## Office hours: where does the metamagnet's transition turn first order?

**Lecturer:** Here is the problem. A mean-field Ising model of FeBr₂ has two sublattices with spin variables $\sigma=\pm1$ ($S=1/2$), and its Néel temperature is given as $T_N=$ 14.2 K. The molecular-field energies are $W_f>0$, ferromagnetic within a sublattice, and $W_a>0$, antiferromagnetic between sublattices. Assume $\varepsilon=W_f/W_a=$ 0.65 and a site moment $\mu=$ 4 $\mu_B$. Find the temperature $T_t$ and internal field $B_t$ (as $\mu_0H$, along the Ising axis) where the transition turns first order. Is that point tricritical?

**Student:** Isn't the critical line enough?

**Lecturer:** It says where order can start, but not whether it starts smoothly. Write the sublattice magnetisations as $m\pm s$:

$$m\pm s=\tanh\frac{\mu B+(W_f-W_a)m\pm(W_f+W_a)s}{k_BT}.$$

At $B=m=0$, linearising in $s$ gives $k_BT_N=W_f+W_a$. Define $t=T/T_N$, $b=\mu B/k_BT_N$, $\lambda=(1-\varepsilon)/(1+\varepsilon)$ and $x=s^2$. Invert both equations. For $s\neq0$ their difference gives

$$m^2=1+x-2s\coth\frac{2s}{t}=1-t+\left(1-\frac{4}{3t}\right)x+\frac{16x^2}{45t^3}-\frac{128x^3}{945t^5}+\dots$$

and their sum gives

$$b=\frac t2\left[\operatorname{artanh}(m+s)+\operatorname{artanh}(m-s)\right]+\lambda m.$$

As $x\to0$, the critical line is $m_c^2=1-T/T_N$.

**Student:** And smoothness?

**Lecturer:** Follow the field along the ordered branch at fixed $T$: $b=b_c+b_1x+b_2x^2+\dots$. With $m=m_c+m_1x+m_2x^2+\dots$, the series for $m^2$ gives

$$m_1=\frac{3t-4}{6tm_c},\qquad m_2=\frac{1}{2m_c}\left(\frac{16}{45t^3}-m_1^2\right),$$

$$b_1=(1+\lambda)m_1+\frac{m_c}{t}=\frac{3\varepsilon(1-t)-1}{3m_ct(1+\varepsilon)}.$$

If $b_1<0$, small order appears just below the critical field. If $b_1>0$, small-$s$ solutions lie above $b_c$, where the disordered state is already a local minimum. They are the barrier beside it, so order cannot vanish smoothly. The change of sign is at

$$\frac{T_t}{T_N}=1-\frac1{3\varepsilon},\qquad m_t^2=\frac1{3\varepsilon}.$$

**Student:** So it's tricritical. Done.

**Lecturer:** Not yet. With $b_1=0$, the next term decides:

$$b_2=\frac{2m_2}{1+\varepsilon}+\frac{m_cm_1^2}{t}+\frac{(1+3m_c^2)m_1}{t^2}+\frac{m_c(1+m_c^2)}{t^3}.$$

Inserting $m_1$, $m_2$ and $m_c^2=1-t=1/(3\varepsilon)$ gives

$$b_2=-\frac{2(5\varepsilon-3)}{45(1+\varepsilon)m_tt^3}.$$

Order grows smoothly as the field drops if $b_2<0$, that is, $\varepsilon>3/5$. Our 0.65 passes.

**Student:** That's local. A distant ordered state could still win.

**Lecturer:** For our $\varepsilon$, evaluating the full branch at $T_t$ shows $b$ falling all the way from $s=0$ to $m=0$. No ordered solution therefore exists at $b_t$. The disordered solution is unique, because $t\operatorname{artanh}m+\lambda m$ increases with $m$ when $\varepsilon<1$. It is the equilibrium state, and the point is tricritical.

This check of the full branch at $T_t$ is plotted as $b/b_t$ against $s$, with each curve held at its own $T_t/T_N=1-1/(3\varepsilon)$ and $b_t$ its field at $s=0$. For $\varepsilon=$ 0.65 the field falls as $s$ grows, so no ordered solution reaches $b_t$. For the smaller ratio, below $3/5$, it first rises above $b_t$, although $b_1=0$ there too.

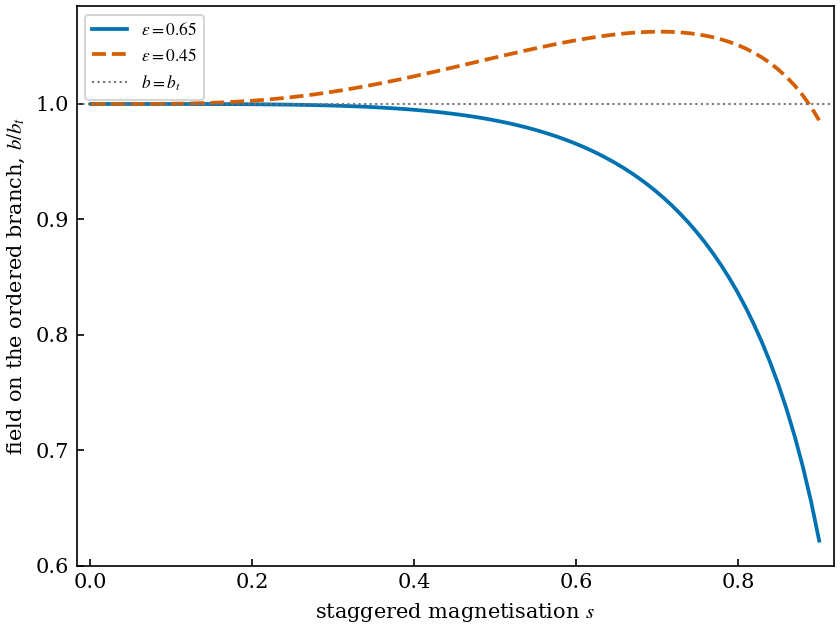

**Student:** Then give me kelvins and teslas.

**Lecturer:** First,

$$T_t=\left(1-\frac{1}{3\varepsilon}\right)T_N=\text{6.92 K},\qquad m_t=\text{0.716}.$$

At $s=0$ the field equation gives

$$B_t=\frac{k_BT_N}{\mu}\left[\frac{T_t}{T_N}\operatorname{artanh}m_t+\frac{1-\varepsilon}{1+\varepsilon}m_t\right].$$

Here $k_BT_N=$ 1.22 meV, $\mu=$ 0.232 meV/T and the bracket is 0.590, so $B_t=$ 3.12 T.

**Student:** What if $\varepsilon$ were slightly below $3/5$?

**Lecturer:** Then $b_2>0$ where $b_1=0$. At $\varepsilon=3/5$, $t=4/9$, the same expansion gives the cubic coefficient $b_3=$ −0.437. Call it $-q$, with $q>0$. Nearby,

$$b-b_c=b_1x+b_2x^2-qx^3.$$

To leading order $m$ is linear in $x$. Since the free energy obeys $dg=-\mu m\,dB$ per site, coexisting states satisfy an equal-area rule in $x$. The cubic is odd about its inflection $x_*=b_2/(3q)$, so two ordered states coexist at $x_*\pm d$, with

$$d^2=\frac1q\left(b_1+\frac{b_2^2}{3q}\right).$$

They merge at $d=0$, where $b_1=-b_2^2/(3q)$: the **bicritical end point**. The less ordered one reaches $x=0$ at $d=x_*$, where $b_1=-2b_2^2/(9q)$: the **critical end point**, at which the critical line meets the first-order line. The single tricritical point has split in two.

**Student:** So the formula for $T_t$ alone doesn't certify a tricritical point.

**Lecturer:** Right. For this model, $\varepsilon=$ 0.65 does: $T_t=$ 6.92 K and $B_t=$ 3.12 T.